**Question: activation field and attempt time from two half-switching voltages under nanosecond ramps**

I am working on an exercise about a BaTiO₃ film between flat electrodes. The readings below were made for the exercise and rounded as data would be. The film is 100 nm thick, with a standard uncertainty of 2 nm. It is first poled fully in one direction. At t = 0 a voltage of the opposite sign starts from zero and grows as V = rt. The reading is the voltage at which half of the polarization has switched, so that the net polarization is zero:

• r₁ = 0.1 V/ns: V₁ = 1.90 V
• r₂ = 1 V/ns: V₂ = 2.76 V
• r₃ = 10 V/ns: V₃ = 4.61 V

Each voltage has an independent standard uncertainty of 0.02 V. The ramp rates count as exact.

The model is first-order switching with the Merz rate (1/t₀) exp(−Ea/E). For Ea ≫ Ec I have the formula

Ec = Ea / [2 W(X/2)], X = √[Ea/(R t₀ ln 2)],

where R = dE/dt and W is the principal branch of the Lambert function. What are Ea and t₀, how do the errors carry through, and may I use the formula for these ramps?

**Answer**

The model gives Ea = 0.1002 ± 0.0031 V/nm and t₀ = 0.0199 ± 0.0014 ns, where ± means one standard uncertainty. These come from the full switching integral. The Lambert formula, fitted to the same two readings, gives a t₀ more than twice as large, so it should not be used here. The derivation follows.

**1. The half-switching condition**

Let s be the switched fraction, with s = 0 at the start. First-order switching means

ds/dt = (1 − s) (1/t₀) exp(−Ea/E).

Dividing by 1 − s and integrating up to s = 1/2 gives

(1/t₀) ∫₀^tc exp(−Ea/E) dt = ln 2.

I take the field to be uniform, E = V/d, and define the activation voltage U = Ea d. Then Ea/E = U/V and dt = dV/r. With u = U/V as the new variable, the condition at a reading V becomes

U J(U/V) = r t₀ ln 2, (1)

J(y) = ∫_y^∞ e^(−u)/u² du.

The thickness has dropped out. The voltages and ramp rates fix U and t₀, and d enters at the end, through Ea = U/d.

**2. Where the Lambert formula comes from**

Put u = y + w in the integral:

J(y) = (e^(−y)/y²) K(y), K(y) = ∫₀^∞ e^(−w)/(1 + w/y)² dw. (2)

For w > 0 the factor 1/(1 + w/y)² lies between 1 − 2w/y and 1. Since ∫₀^∞ w e^(−w) dw = 1, it follows that

1 − 2/y < K(y) < 1.

So K → 1 as y = Ea/Ec → ∞. Setting K = 1 in (1) gives

y² e^y = U/(r t₀ ln 2) = X².

The two forms of X agree, because U/r = Ea/R. The positive square root, divided by 2, is (y/2) e^(y/2) = X/2. Hence y = 2W(X/2), which is your formula. Its premise is that K is close to 1, and the data can test that once U is known.

**3. Inferring U and t₀ without the limit**

Use the slowest and fastest ramps for the inference and keep the middle one as a check. Dividing (1) for ramp 1 by (1) for ramp 3 removes t₀:

J(U/V₁)/J(U/V₃) = r₁/r₃. (3)

This is one equation for U. To see that it has a single root, define the logarithmic slope

a(y) = −d ln J/d ln y = e^(−y)/[y J(y)].

Substituting u = y(1 + x) in J gives

1/a(y) = ∫₀^∞ e^(−yx)/(1 + x)² dx.

The right side falls as y grows and is less than 1 for y > 0. Therefore a rises with y and exceeds 1. Write aᵢ = a(U/Vᵢ). Because V₁ < V₃, we have a₁ > a₃, and the logarithm of the left side of (3) falls with ln U at the rate a₁ − a₃. It starts from ln(V₁/V₃) at U → 0, since yJ(y) → 1 there, and goes to −∞ at large U. A root therefore exists, and is unique, when V₃/V₁ < r₃/r₁. Your readings meet this condition.

Solving (3) numerically gives

U = 10.0 V.

Equation (1) for ramp 1 then gives

t₀ = U J(U/V₁)/(r₁ ln 2) = 0.0199 ns.

Dividing U by the thickness gives Ea = 0.100 V/nm.

**4. How errors in the readings carry through**

Take the logarithm of (1) and differentiate, with r fixed. Writing δᵢ = dVᵢ/Vᵢ for the relative error of reading i,

(aᵢ − 1) dU/U + dt₀/t₀ = aᵢ δᵢ, i = 1, 3.

These are two linear equations with the solution

dU/U = (a₁ δ₁ − a₃ δ₃)/(a₁ − a₃),

dt₀/t₀ = [−a₁(a₃ − 1) δ₁ + a₃(a₁ − 1) δ₃]/(a₁ − a₃).

Here a₁ = 7.04 and a₃ = 3.79, so that

dU/U = 2.17 δ₁ − 1.17 δ₃,

dt₀/t₀ = −6.06 δ₁ + 7.06 δ₃.

Reading V₁ too high makes U too large and t₀ too small. Reading V₃ too high does the opposite. The errors of U and t₀ are therefore negatively correlated.

For independent readings the squares of the terms add. To first order, the relative standard uncertainties are 2.3 % for U and 7.1 % for t₀. The thickness contributes another 2.0 % to Ea = U/d. Taking its error as independent of the voltage errors gives 3.1 % for Ea.

Two shared calibration errors can be read off (1) directly. If all voltages, including those in the ramp rates, are scaled by one factor, U scales with them and t₀ stays the same. If the ramp rates alone are scaled by one factor, U stays the same and t₀ is divided by it.

**5. Checking the middle ramp**

With the inferred U and t₀, equation (1) at r₂ predicts V₂ = 2.76 V. The reading is 2.76 V.

The uncertainty of the prediction needs the correlation between U and t₀. Insert both error formulas into the differentiated condition for ramp 2, and let a₂ be the slope at U/V₂ for the predicted V₂:

dV₂/V₂ = [a₁(a₂ − a₃) δ₁ + a₃(a₁ − a₂) δ₃]/[a₂(a₁ − a₃)].

Together with the error of the middle reading itself, this gives a standard uncertainty of 0.027 V for the difference between reading and prediction. The actual difference is smaller than that, so the check is passed.

**6. Testing the asymptotic limit**

Now K can be evaluated. Comparing (2) with the definition of a gives K = y/a. The Lambert column below uses the U and t₀ found in section 3.

• r₁: Ea/Ec = 5.27, K = 0.749, Lambert voltage 1.83 V, reading 1.90 V
• r₃: Ea/Ec = 2.17, K = 0.573, Lambert voltage 4.05 V, reading 4.61 V

The formula gives voltages that are too low, and the sign follows from K < 1. Replacing K by 1 overstates the switching accumulated at a given voltage, so the half-way point seems to come too early. The shortfall exceeds the reading's standard uncertainty at both ramps.

The gap between the Lambert formula and the full integral widens as the ramp gets faster. Both curves show the half-switching voltage against ramp rate for the same fixed parameters, U = 10.0 V and t₀ = 0.0199 ns. The points are the three readings; the outer two fix the full-integral curve, and the middle one checks it.

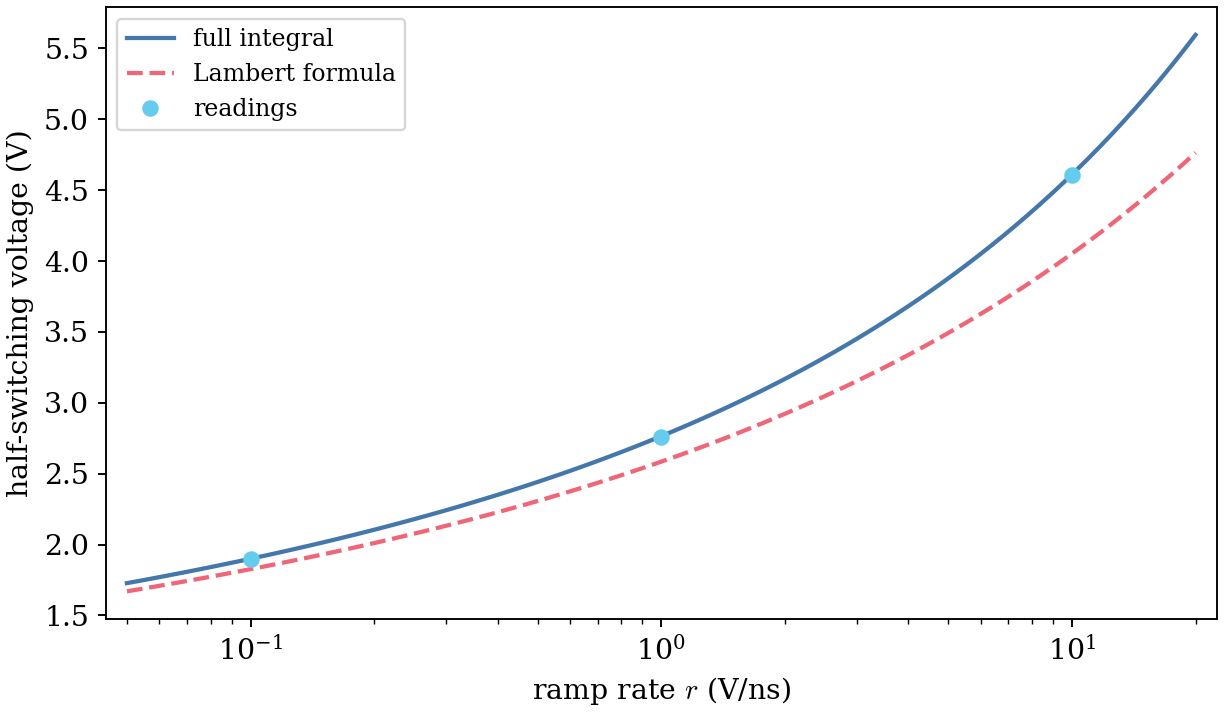

The inverse use of the formula hides this problem. With K = 1, the logarithm of (1) is linear in U apart from a term ln U that is common to both ramps. Subtracting the two equations gives a closed form:

U_L = [ln(r₃/r₁) − 2 ln(V₃/V₁)]/(1/V₁ − 1/V₃),

t₀_L = V₁² exp(−U_L/V₁)/(U_L r₁ ln 2).

The result is U_L = 9.15 V and t₀_L = 0.0460 ns. By construction, these values reproduce V₁ and V₃ through the Lambert formula. At the middle ramp they give 2.79 V, which is within two standard uncertainties of the reading. The third reading therefore does not expose the failed limit at that level.

The full integral does expose it. Put U_L and t₀_L into (1) at the fastest ramp, and half switching requires 5.48 V instead of the 4.61 V that was read. So U_L and t₀_L fit the approximate formula but are not the parameters of the rate law you started from.

The shift from U to U_L is −8.64 %, more than three times the relative standard uncertainty of U. The attempt time changes by a factor of 2.31. Both fits use the same two readings, so this difference comes from setting K = 1 and not from scatter in the data.

**What to report**

Use (3) for U, (1) for t₀ and U/d for Ea:

Ea = 0.1002 ± 0.0031 V/nm

t₀ = 0.0199 ± 0.0014 ns

These are parameters of the model for the made-up readings. They rest on a uniform field, a fully poled start, a linear ramp from zero and first-order switching with the Merz rate. The Lambert formula needs the further premise K ≈ 1. The bound 1 − K < 2Ec/Ea shows how to secure it: for a tolerated relative error ε in the switching integral, Ea/Ec ≥ 2/ε is sufficient.